Electron counting at an oxygen-terminated Ge(001)/HfO₂(001) interface: a worked problem

PROBLEM

Geometry. The z axis points from the germanium into the oxide. The germanium has the diamond structure and ends in an unreconstructed (001) plane, so its surface atoms form no bonds with one another. The oxide is a model of HfO₂ with the fluorite structure: metal atoms M on face-centred cubic sites, and oxygen in all eight tetrahedral holes of the cube. Its axes are parallel to those of the germanium, and both crystals share an assumed in-plane lattice parameter a = 0.57 nm. The (001) planes of the oxide are equally spaced by a distance d. In order of increasing z the planes are

Ge surface | interfacial O | M | O | M | … | O | M | outer O

There are K metal planes, and the "last" metal plane is the one nearest the germanium. The outer oxygen plane holds half as many atoms as an inner one.

A "cell" is the primitive 1×1 surface cell of the germanium, with area A. Per cell there are N_db dangling bonds, N_M atoms in each metal plane, N_b atoms in each inner oxygen plane and N_O atoms in the interfacial oxygen plane. Fractional numbers are averages over many cells.

Electronic premises.

1. Each Ge atom brings four valence electrons, one in each sp³ hybrid. Each O atom brings six electrons in four orbitals (2s and 2p). Each metal atom brings v = 4 electrons. Each level holds two electrons.

2. Each dangling Ge hybrid couples to one oxygen orbital, a different one for each hybrid. There are no O–O, Ge–metal or metal–metal bonds. The back face of the germanium is saturated and adds nothing to the count.

3. The levels form two groups separated by a gap. The lower group consists of the Ge–Ge bonding levels, the Ge–O bonding levels and the remaining oxygen orbitals. The upper group consists of the antibonding levels and the metal valence orbitals. The interface is closed-shell, and thus insulating, when the lower group is full and the upper group is empty.

Data. The compiled values for Ge at 300 K are the band gap E_g = 0.66 eV (Wing 2021) and the static dielectric constant ε_Ge = 16.2 (Ioffe Institute). The germanium is p-type with an acceptor density N_A = 10¹⁷ cm⁻³. The oxide has a thickness t = 4 nm, carries a metal gate, and is a linear dielectric with an assumed dielectric constant ε_ox = 20. A dangling hybrid lies an assumed Δ = 4 eV above the oxygen orbital to which it couples, with an assumed matrix element β = 3 eV. The elementary charge is e = 1.602 × 10⁻¹⁹ C and the vacuum permittivity is ε₀ = 8.854 × 10⁻¹² C/(V m). Results that use the assumed parameters are results of this model.

Tasks.

(a) Find A, N_db, N_M and N_b.

(b) Show in what sense a dangling bond gives one electron to oxygen.

(c) Derive the condition for a closed-shell interface. Find N_O and the areal density of interfacial oxygen.

(d) Find the interface charge and the flat-band voltage shift when the condition is not met. Evaluate them for N_O = 1 and N_O = 3/2.

(e) A fraction x = 0.03 % of the interfacial oxygen is missing. Find the flat-band shift, and the band bending in the germanium when the gate is uncharged. What x gives a flat-band shift of magnitude 10 mV?

(f) What fraction y of the last metal plane must be replaced by a metal of valence v′ = 3 to restore the closed shell in (e)?

SOLUTION

(a) Atoms and bonds per cell

The primitive surface cell is a square of side a/√2, so

A = a²/2 = (0.57 nm)²/2 = 0.162 nm².

The diamond cube contains eight atoms in four (001) planes. That makes two atoms per area a², or one per cell. The four bonds of an atom point along (1,1,1), (1,−1,−1), (−1,1,−1) and (−1,−1,1), or along the opposite directions on the other sublattice. In either case two point up and two point down. The surface atom has lost its two upper neighbours, so N_db = 2, and the density of dangling bonds is N_db/A = 1.23 × 10¹⁵ cm⁻².

The fluorite cube contains four metal atoms in two planes and eight oxygen atoms in two planes. Per cell this gives N_M = 1 and N_b = 2. These numbers satisfy

2 N_b = v N_M,   (1)

so one metal plane brings as many electrons as one inner oxygen plane lacks.

(b) What a dangling bond gives

Let the oxygen orbital have energy ε_p and the hybrid ε_h = ε_p + Δ, and take the two orbitals as orthonormal. The secular equation (ε_p − E)(ε_h − E) = β² has the roots

E± = (ε_p + ε_h)/2 ± √(Δ²/4 + β²).   (2)

For any nonzero β the square root exceeds Δ/2, so E₋ lies below ε_p and E₊ lies above ε_h. With the data, E₋ − ε_p = −1.61 eV and E₊ − ε_p = 5.61 eV.

The bond therefore replaces one oxygen orbital by one bonding level. Each oxygen atom supplies four levels to the lower group whether or not it is bonded to germanium. The hybrid adds one electron and no further lower level. This is the sense in which it gives one electron to oxygen.

The charge that moves is a different quantity. By the Hellmann–Feynman theorem the weight of the hybrid in the bonding state is

w = ∂E₋/∂ε_h = [1 − Δ/√(Δ² + 4β²)]/2.

The hybrid starts with one electron and holds 2w when the bond is full, so it loses

δ = 1 − 2w = Δ/√(Δ² + 4β²) = 0.555 electrons.

The number of lower levels does not depend on δ, and the count below uses that number.

(c) The closed-shell condition

Define the surplus n as the number of valence electrons per cell minus the number of places in the lower group. Each Ge–Ge bond has two places and receives one electron from each of its atoms, so it contributes zero. Each oxygen atom has eight places and six electrons and contributes −2. Each dangling bond contributes +1, and each metal atom +v.

The stack has K metal planes, K − 1 inner oxygen planes, the outer plane with N_b/2 atoms and the interfacial plane. Hence

n = N_db + K v N_M − 2(K − 1) N_b − N_b − 2 N_O.

By (1), the inner and outer oxygen planes together take (K − 1/2) v N_M electrons. The number of planes K cancels:

n = N_db + v N_M/2 − 2 N_O.   (3)

The term v N_M/2 can be traced plane by plane. The outer oxygen plane lacks N_b = v N_M/2 electrons, which is half of what the top metal plane brings. The other half goes to the oxygen plane below. That plane lacks v N_M in all, so it takes the remaining v N_M/2 from the next metal plane down. Repeating the step shows that every metal plane shares its electrons equally between its two sides, and the last one passes v N_M/2 to the interfacial oxygen.

For n > 0, electrons are left over for the upper group. For n < 0, the lower group has holes. A closed shell requires n = 0, that is,

2 N_O = v N_M/2 + N_db.   (4)

With v = 4, N_M = 1 and N_db = 2,

2 N_O = 2 + 2 = 4, so N_O = 2,

N_O/A = 2/(0.162 nm²) = 1.23 × 10¹⁵ cm⁻².

The interfacial plane is a full oxygen plane of the fluorite lattice. Setting N_db = 0 in (4) gives N_O = 1, the half-filled plane of the outer face. Of the two interfacial oxygen atoms per cell, one thus completes the oxide and the other takes the two electrons of the dangling bonds.

(d) Charge of an interface that misses the count

Fill the lower group, leave the upper group empty and assign each Ge–O bonding pair to oxygen. Any surplus electrons are taken out of the stack. The formal charges per cell are then +N_db e on the Ge surface plane, −2 N_O e on the interfacial oxygen, +v N_M e on each metal plane and −v N_M e on each inner oxygen plane.

Treat the planes as uniform sheets and let the field in the germanium vanish, which is the flat-band condition. By Gauss's law the unscreened field at height z is Q(z)/(ε₀A), where Q(z) is the charge per cell below z. Just above a metal plane,

Q = (N_db − 2 N_O + v N_M) e = (n + v N_M/2) e.

Just above an inner oxygen plane,

Q = (n − v N_M/2) e.

Both intervals have the width d, so the mean of Q over one period is n e. The mean field is that of a single sheet at the interface with the charge density

σ = n e/A.   (5)

Condition (4) is therefore also the condition for zero mean field in the oxide at flat band. Using the transfer δ from (b) in place of a whole electron changes the charges of the Ge surface plane and the interfacial oxygen by opposite amounts, which leaves Q inside the oxide and equation (5) unchanged.

The unscreened potential, found by integrating −Q(z)/(ε₀A) upward from the interfacial oxygen plane, is plotted for three values of N_O in a stack with K = 4 and v = 4; the oxygen planes lie at even z/d and the metal planes at odd z/d. For the closed shell, N_O = 2, it zigzags and returns to zero at every oxygen plane. For N_O = 3/2 and N_O = 1 the same zigzag rides on a mean slope of −n e/(ε₀A), so the potential drop grows in proportion to the thickness of the oxide.

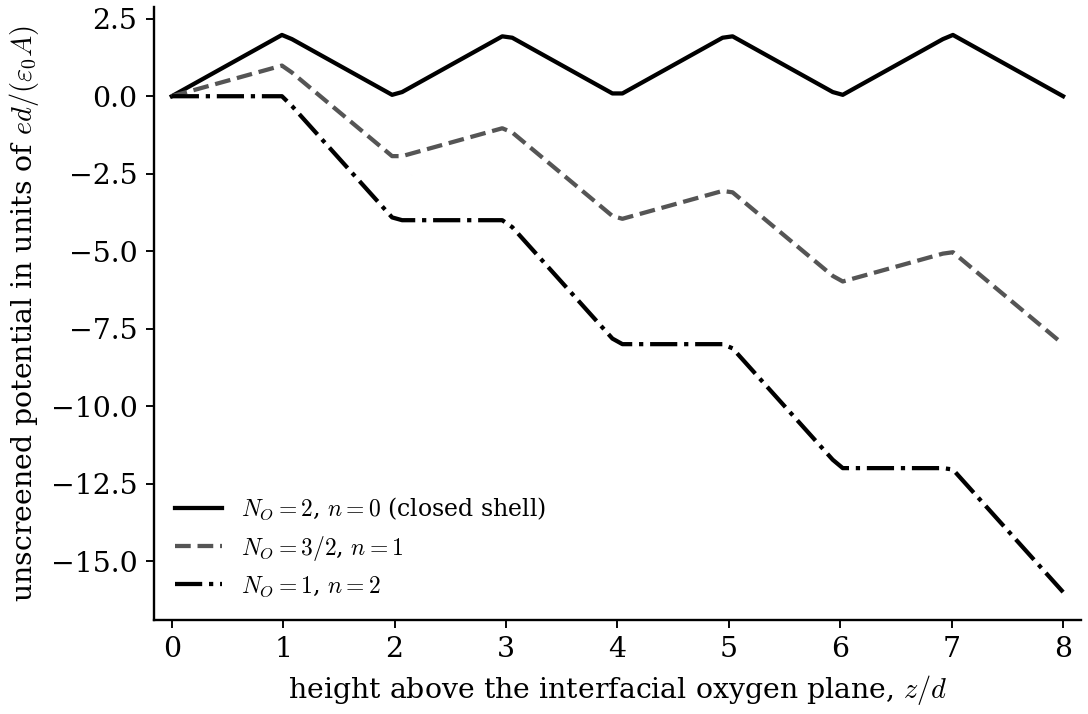

The polarisation of the oxide reduces the mean field to σ/(ε_ox ε₀), directed towards the gate for σ > 0. Take the interface dipole and the gate work function as independent of n. Relative to the closed-shell interface, the gate voltage at flat band then shifts by

ΔV_FB = −σ t/(ε_ox ε₀) = −σ/C_ox,   (6)

where C_ox = ε_ox ε₀/t = 0.0443 C/(V m²). Equations (3), (5) and (6) give:

N_O = 1: n = 2, σ = 1.97 C/m², ΔV_FB = −44.6 V.

N_O = 3/2: n = 1, σ = 0.986 C/m², ΔV_FB = −22.3 V.

N_O = 2: n = 0, σ = 0, ΔV_FB = 0.

The first case is a stoichiometric oxide slab, with two half-filled faces, placed on the bare surface. Its surplus consists of the two dangling-bond electrons, and in the model e|ΔV_FB| is 68 times the Ge band gap.

(e) Missing interfacial oxygen

Suppose that premises 1 to 3 still hold and that the surplus electrons leave the interface, so that the charge (5) stays behind as a fixed sheet. With N_O = 2(1 − x), equation (3) gives

n = 4 − 4(1 − x) = 4x = 0.00120,

or two electrons per missing atom. Their areal density is n/A = 7.39 × 10¹¹ cm⁻², and σ = 0.00118 C/m². From (6),

ΔV_FB = −(0.00118 C/m²)/(0.0443 C/(V m²)) = −26.7 mV.

When the gate is uncharged, the mean field in the oxide vanishes and the countercharge −σ lies in the germanium, where the released electrons remove holes. Use the depletion approximation: a layer −W < z < 0 contains ionised acceptors and no mobile carriers, and the germanium below it is neutral. Charge balance requires e N_A W = σ, so

W = n/(A N_A) = (7.39 × 10¹¹ cm⁻²)/(10¹⁷ cm⁻³) = 73.9 nm.

By Gauss's law the field in this layer is −e N_A (z + W)/(ε_Ge ε₀). Integrating its negative from −W to 0 gives the surface potential relative to the bulk:

ψ = e N_A W²/(2 ε_Ge ε₀) = σ²/(2 e N_A ε_Ge ε₀).   (7)

With e N_A = 1.60 × 10⁴ C/m³ and ε_Ge ε₀ = 1.43 × 10⁻¹⁰ C/(V m), the result is ψ = 0.305 V. The potential is positive, so the bands bend downward towards the interface, by 0.46 of the band gap.

Inserting n = 4x in (5) and (6) and solving for x gives the fraction that produces a prescribed shift:

x = C_ox A |ΔV_FB|/(4e).

For |ΔV_FB| = 10 mV this is x = 0.0112 %, or 1.38 × 10¹¹ missing oxygen atoms per cm².

(f) Restoring the closed shell

Let the valence orbitals of the substituted metal belong to the upper group. Each substituted atom then removes v − v′ electrons and leaves the number of lower levels unchanged. The oxygen plane above the last metal plane still needs v N_M/2 electrons from it, so the whole deficit falls on the interface side:

n = N_db + v N_M/2 − y (v − v′) N_M − 2 N_O = 4x − y.   (8)

The closed shell is restored at

y = 4x = 0.12 %.

This corresponds to y N_M/A = 7.39 × 10¹¹ trivalent atoms per cm², two for each missing oxygen atom. With n = 0, the sheet charge (5), the flat-band shift (6) and the band bending (7) all vanish.